Dear colleague,

The first calculation below, of the energy needed to twist a model ethylene, is wrong. It discards an element of the Pariser–Parr–Pople (PPP) Fock matrix F that has to stay.

Take real, orthonormal π orbitals χ_μ, one on each atom μ, and cores of charge Z_μ in units of e. Zero differential overlap reduces the repulsion integrals, with the orbitals of one electron on each side of the bar, to

(μν|λσ) = δ_μν δ_λσ γ_μλ.   (1)

The same γ_μν describes the attraction to other cores and the repulsion between cores. With W_μ the energy of an electron at its own core, the one-electron matrix is

H_μμ = W_μ − Σ_(ν≠μ) Z_ν γ_μν,   H_μν = β_μν for μ ≠ ν.

Call two atoms non-bonded when their resonance integral β_μν is zero. The state is one closed-shell determinant with density matrix P_μν = 2 Σ_k c_μk c_νk, where c_μk are the coefficients of the occupied orbitals k. Its Hartree–Fock π energy, including core repulsion, is

E = ½ Σ_μ Σ_ν P_μν (H_μν + F_μν) + Σ_(μ<ν) Z_μ Z_ν γ_μν.   (2)

For ethylene put Z₁ = Z₂ = 1, W₁ = W₂ = W, γ₁₁ = γ₂₂ = U and γ₁₂ = γ. Assume that a twist θ between 0 and π/2 changes nothing but β₁₂ = β = β₀ cos θ. The assumed model parameters are β₀ = −2.4 eV, U = 11 eV and γ = 7.5 eV. The occupied orbital is (χ₁ + χ₂)/√2, so all four elements of P equal 1.

The wrong attempt

While the atoms are bonded, use the elements derived below, F₁₁ = F₂₂ = W + U/2 and F₁₂ = β − γ/2. With H₁₁ = H₂₂ = W − γ, equation (2) gives

E(θ) = 2W + (U − γ)/2 + 2β₀ cos θ.   (3)

Now argue that at θ = π/2 the atoms are non-bonded, and therefore

F₁₂ = 0.   (4, wrong)

F becomes a multiple of the unit matrix. Our orbital is still an eigenvector, so the solution looks self-consistent. The two orbital levels coincide, and (2) gives E(π/2) = 2W + U/2. The twisting barrier comes out as

E(π/2) − E(0) = −2β₀ + γ/2 = 8.55 eV.   (wrong)

The symptom

Let θ approach π/2 in (3). The energy tends to 2W + (U − γ)/2, and then jumps by γ/2 at the last point. Yet the determinant has not changed and the Hamiltonian is continuous in θ, so the expectation value cannot jump.

You can find the right value by counting. Half the time the electrons sit on different atoms. Their repulsion and that of the cores then cancel the two attractions to the other core, leaving 2W. Otherwise they share an atom, with energy 2W + U − 2γ + γ. At β = 0 the energy is the average of these, 2W + (U − γ)/2, which agrees with the limit of (3).

The faulty line

Line (4) transfers a property of H to F. A vanishing β_μν removes the one-electron coupling. The exchange term contains the integral (μμ|νν) = γ_μν, a repulsion between two one-centre charge clouds, which survives (1) whether or not the atoms are bonded.

The mended derivation

The closed-shell Hartree–Fock matrix is

F_μν = H_μν + Σ_λ Σ_σ P_λσ [(μν|λσ) − ½ (μλ|νσ)].

By (1), the Coulomb sum is δ_μν Σ_λ P_λλ γ_μλ. In the exchange sum the term λ = μ, σ = ν remains and gives −½ P_μν γ_μν. On the diagonal this cancels half the on-site Coulomb term. Inserting H, we obtain

F_μμ = W_μ + ½ P_μμ γ_μμ + Σ_(ν≠μ) (P_νν − Z_ν) γ_μν,

F_μν = β_μν − ½ P_μν γ_μν for every pair μ ≠ ν.   (5)

Equations (5) and (2) are the PPP Fock matrix and total π energy. For ethylene they give the elements used in (3), now valid at θ = π/2 too, where F₁₂ = −γ/2. The orbital levels are F₁₁ ± F₁₂, with the occupied one lower and a gap of γ − 2β.

The size of the error

A non-bonded pair enters the double sum in (2) twice. Deleting its Fock element at fixed P therefore raises the energy by

δE = ½ P_μν² γ_μν.   (6)

Planar ethylene has no non-bonded pair, so a check on it cannot reveal the slip. At θ = π/2 the error is γ/2 = 3.75 eV. The correct closed-shell barrier is −2β₀ = 4.80 eV, which the wrong one exceeds by 78%. The orbital gap, which should fall from 12.3 eV to 7.50 eV on twisting, was put at zero.

The twist angle θ runs from 0 to π/2 in the plot of the closed-shell energy E(θ) − E(0), with β₀ = −2.4 eV and γ = 7.5 eV held fixed. The curve rises continuously to the correct barrier of 4.80 eV. Setting F₁₂ = 0 at θ = π/2 gives the isolated point at 8.55 eV, which lies γ/2 above the end of the curve.

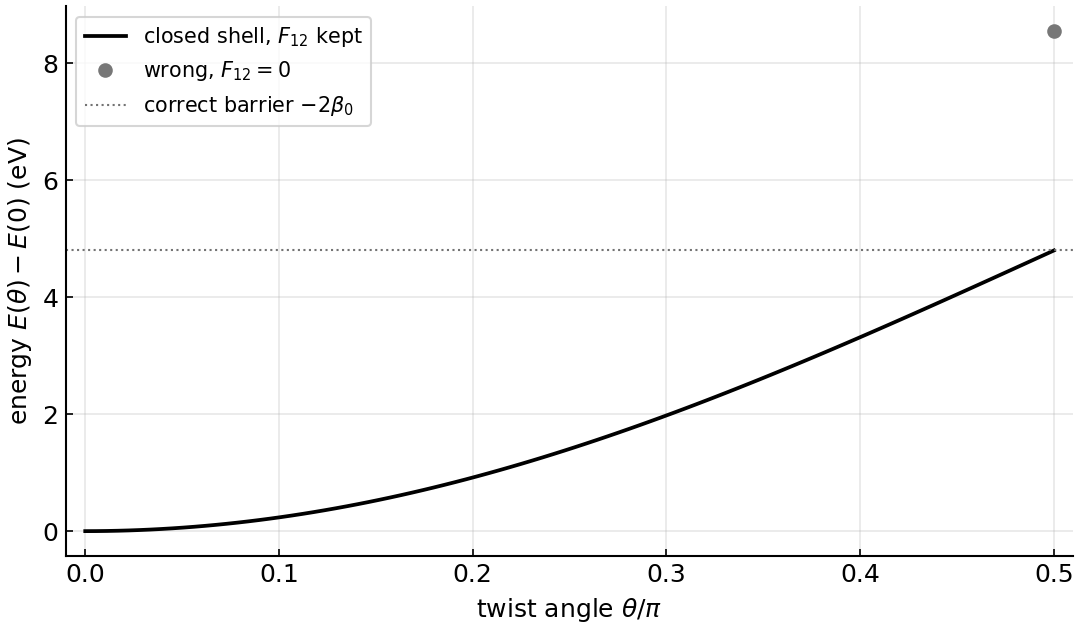

These figures belong to the model's closed-shell determinant. At β = 0 the states with one electron on each atom have energy 2W and lie 1.75 eV below it.

The slip also acts without a twist once two ethylene units are joined into a four-atom chain. With equal negative β between neighbours, the occupied Hückel orbitals are c_μk = √(2/5) sin(μkπ/5), k = 1, 2. They give P₁₃ = P₂₄ = 0 but P₁₄ = −1/√5. At this density (5) requires F₁₄ = γ₁₄/(2√5) although β₁₄ = 0, and by (6) deleting it raises the energy by γ₁₄/10.